# Parabolic decay of a DRAM storage node through junction generation

The storage node is an n⁺ region in a p-type substrate, connected to one electrode of a storage capacitor. The page derives how the node voltage falls when thermal generation in the junction's depletion region is the leakage path.

**Conventions and premises**

- $V$ is the node voltage against ground. The substrate sits at $-V_{bb}$, so the reverse bias is $V+V_{bb}$.
- $U=V+V_{bb}+V_{bi}$ is the total junction potential, with $V_{bi}$ the built-in potential.
- $q>0$ is the elementary charge, $A$ the junction area, $N$ the uniform acceptor density and $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity.
- The depletion region generates $n_i/t_g$ electron–hole pairs per volume and time. This defines the generation lifetime $t_g$; $n_i$ is the intrinsic density.
- The capacitor has the constant capacitance $C_s$, and its other electrode is held at a fixed potential. The access transistor is off, and all other leakage currents are set to zero.
- $I>0$ denotes the current that discharges the node.

## Problem 1: Width of the depletion region

The junction is abrupt, and the donor density $N_D$ of the node is much larger than $N$. Find the depletion width $W$ as a function of $U$.

### Solution

Let $x$ run from the junction into the substrate. In the depletion approximation the charge density is $-qN$ for $0<x<W$, and the field vanishes at $x=W$. Gauss's law then gives

$$E(x)=\frac{qN}{\varepsilon}(W-x).$$

The potential drop across the p side is the integral of this field:

$$\int_0^W E\,dx=\frac{qNW^2}{2\varepsilon}.$$

On the n⁺ side, charge neutrality requires a depletion width $x_n=WN/N_D$. The drop there is $qN_Dx_n^2/(2\varepsilon)$, which is $N/N_D$ times the drop on the p side. In the one-sided limit $N/N_D\to0$ the whole of $U$ therefore falls across the p side, and

$$W=\sqrt{\frac{2\varepsilon U}{qN}}.$$

## Problem 2: Equation of motion of the node

Use the width from Problem 1 to find a differential equation for $U(t)$. Take the charge on the node to be that of the capacitor alone; Problem 4 adds the charge of the junction.

### Solution

The depletion volume is $AW$. The field drives each generated electron to the node and each hole to the substrate, so the discharging current is

$$I=\frac{q\,n_i A W}{t_g}.$$

The electrons lower the charge on the node, hence $C_s\,dV/dt=-I$. Since $V_{bb}$ and $V_{bi}$ are constant, $dU/dt=dV/dt$. Inserting $W$ gives

$$\frac{dU}{dt}=-a\sqrt U,\qquad a=\frac{q\,n_iA}{t_gC_s}\sqrt{\frac{2\varepsilon}{qN}}.$$

The coefficient $a$ has the unit $\mathrm{V^{1/2}/s}$. As the node discharges, the depletion region narrows and the current falls in proportion to $\sqrt U$.

## Problem 3: The parabola and the retention time

Solve the equation for $U(0)=U_0$. Find the time $t_f$ at which the node has fallen from $V_0$ to the lowest voltage $V_1$ that is still read correctly. Compare it with the estimate $t_{lin}$ that keeps the initial current throughout.

### Solution

For $U>0$ the chain rule gives

$$\frac{d\sqrt U}{dt}=\frac{1}{2\sqrt U}\frac{dU}{dt}=-\frac a2 .$$

The square root of the potential falls linearly:

$$\boxed{\sqrt{U(t)}=\sqrt{U_0}-\frac{a t}{2}}$$

Squaring and subtracting the constant potentials yields the node voltage,

$$V(t)=\left(\sqrt{U_0}-\frac{at}{2}\right)^2-V_{bb}-V_{bi}.$$

With $U_1=V_1+V_{bb}+V_{bi}$, the retention time is

$$t_f=\frac{2}{a}\left(\sqrt{U_0}-\sqrt{U_1}\right).$$

The initial slope is $-a\sqrt{U_0}$, so a constant current would give $t_{lin}=(U_0-U_1)/(a\sqrt{U_0})$. Factoring $U_0-U_1$ as a difference of squares leads to

$$\frac{t_f}{t_{lin}}=\frac{2\sqrt{U_0}}{\sqrt{U_0}+\sqrt{U_1}}.$$

For $0<U_1<U_0$ this ratio lies between 1 and 2: the shrinking depletion region lengthens the retention time.

The parabola must not be continued to $V=-V_{bb}$. There the reverse bias is zero, the junction is in equilibrium and its net current vanishes, whereas the assumed generation rate still gives a positive current. The result thus requires a reverse bias large enough for recombination to be neglected. Problem 5 checks this condition.

## Problem 4: Charge stored in the junction

The depletion region also stores charge. Find the time $\Delta t$ that this adds to $t_f$.

### Solution

The positive donor charge on the node side of the junction equals the magnitude of the acceptor charge:

$$Q_j=qNAW=A\sqrt{2q\varepsilon N U}.$$

Its derivative is the junction capacitance,

$$C_j=\frac{dQ_j}{dU}=A\sqrt{\frac{q\varepsilon N}{2U}}=\frac{\varepsilon A}{W}.$$

The charge balance becomes $(C_s+C_j)\,dU/dt=-I$. Separating the variables gives

$$t=\int_{U_1}^{U_0}\frac{C_s}{I}\,dU+\int_{U_1}^{U_0}\frac{C_j}{I}\,dU .$$

The first integral is $t_f$. In the second,

$$\frac{C_j}{I}=\frac{\varepsilon t_g}{q n_iW^2}=\frac{N t_g}{2n_iU},$$

and therefore

$$\Delta t=\frac{N t_g}{2n_i}\ln\frac{U_0}{U_1}.$$

The area cancels because both the junction capacitance and the generation current are proportional to it. The added time does not depend on $C_s$ either, whereas $t_f$ is proportional to $C_s/A$. The parabola is the limit $\Delta t/t_f\to0$.

## Problem 5: A small junction on a storage capacitor

A junction of area 0.01 µm² discharges a capacitor of 10 fF at 358 K. The node starts at $V_0=$ 1.1 V, the substrate is at $-V_{bb}$ with $V_{bb}=$ 0.5 V, and reading requires at least $V_1=$ 0.6 V.

The junction is a model doped semiconductor with these assumed parameters at the stated temperature:

| Assumed parameter | Value |
|---|---|
| Relative permittivity $\varepsilon_r$ | 12 |
| Acceptor density $N$ | 2 × 10¹⁷ cm⁻³ |
| Intrinsic density $n_i$ | 10¹² cm⁻³ |
| Generation lifetime $t_g$ | 1 µs |
| Built-in potential $V_{bi}$ | 0.9 V |

Calculate the retention time and the shape of the decay. Check the neglect of recombination and of the junction charge.

### Solution

**Potentials and initial current.** The total potential falls from $U_0=$ 2.50 V to $U_1=$ 2 V. The initial depletion width is 129 nm, and the initial generation current is 2.06 × 10⁻¹⁶ A.

**Retention time.** The decay coefficient is $a=$ 0.0130 $\mathrm{V^{1/2}/s}$. The result of Problem 3 gives

$$t_f=\frac2a\left(\sqrt{U_0}-\sqrt{U_1}\right),$$

which is **25.6 s**. The constant-current estimate is 24.2 s, so the ratio $t_f/t_{lin}$ is 1.056.

The comparison of $t_f$ with the constant-current estimate $t_{lin}$ is illustrated by plotting the node voltage against time for both decays, with $A=$ 0.01 µm², $C_s=$ 10 fF, $V_{bb}=$ 0.5 V and the assumed parameters of the table held fixed. The two curves start with the same slope, but the parabola flattens and reaches the read limit $V_1$ later than the straight line. Both are continued below $V_1$, where their separation keeps growing.

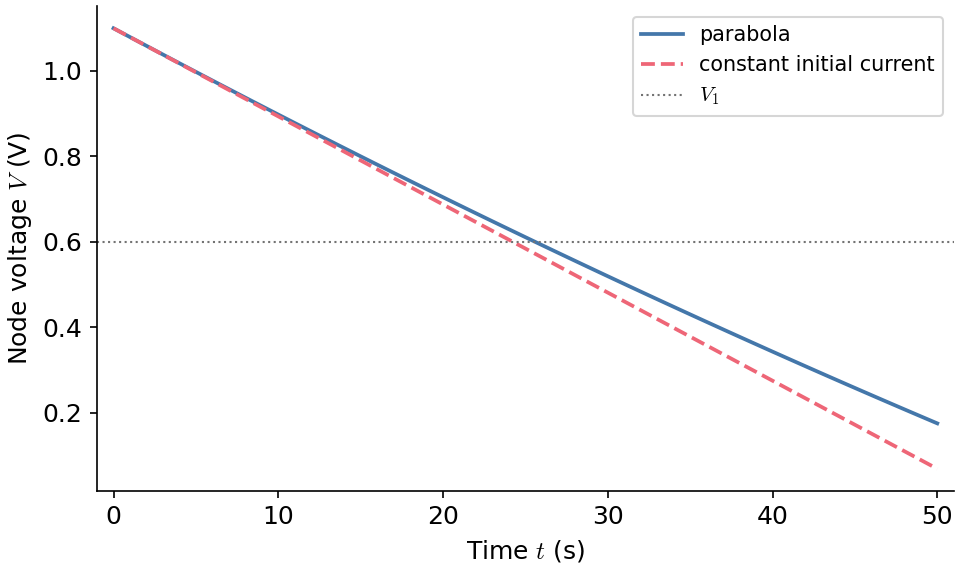

**Shape of the decay.** The table compares the parabola with the straight line that continues its initial slope.

| Time | $V$ on the parabola (V) | $V$ on the straight line (V) |
|---|---|---|
| $0$ | 1.100 | 1.100 |
| $t_f/4$ | 0.970 | 0.968 |
| $t_f/2$ | 0.843 | 0.836 |
| $3t_f/4$ | 0.720 | 0.704 |
| $t_f$ | 0.600 | 0.572 |

**Recombination.** Take a net generation rate proportional to $n_i^2-pn$, where $n$ and $p$ are the electron and hole densities. With Boltzmann statistics and quasi-Fermi levels that are flat across the depletion region and separated by $q(V+V_{bb})$,

$$\frac{pn}{n_i^2}=\exp\left[-\frac{q(V+V_{bb})}{k_BT}\right].$$

This is the ratio of recombination to generation. It is largest at the end of the interval, where it equals 3.3 × 10⁻¹⁶. Recombination can be neglected throughout the calculated decay.

**Junction charge.** Problem 4 gives $\Delta t=$ 0.0223 s, or 0.087 % of $t_f$. The constant capacitance $C_s$ therefore suffices here to an accuracy of one percent in the retention time. The value of $t_f$ belongs to the model with the assumed parameters; for fixed potentials it scales as

$$t_f\propto\frac{C_s t_g}{A n_i}\sqrt{\frac{N}{\varepsilon}}.$$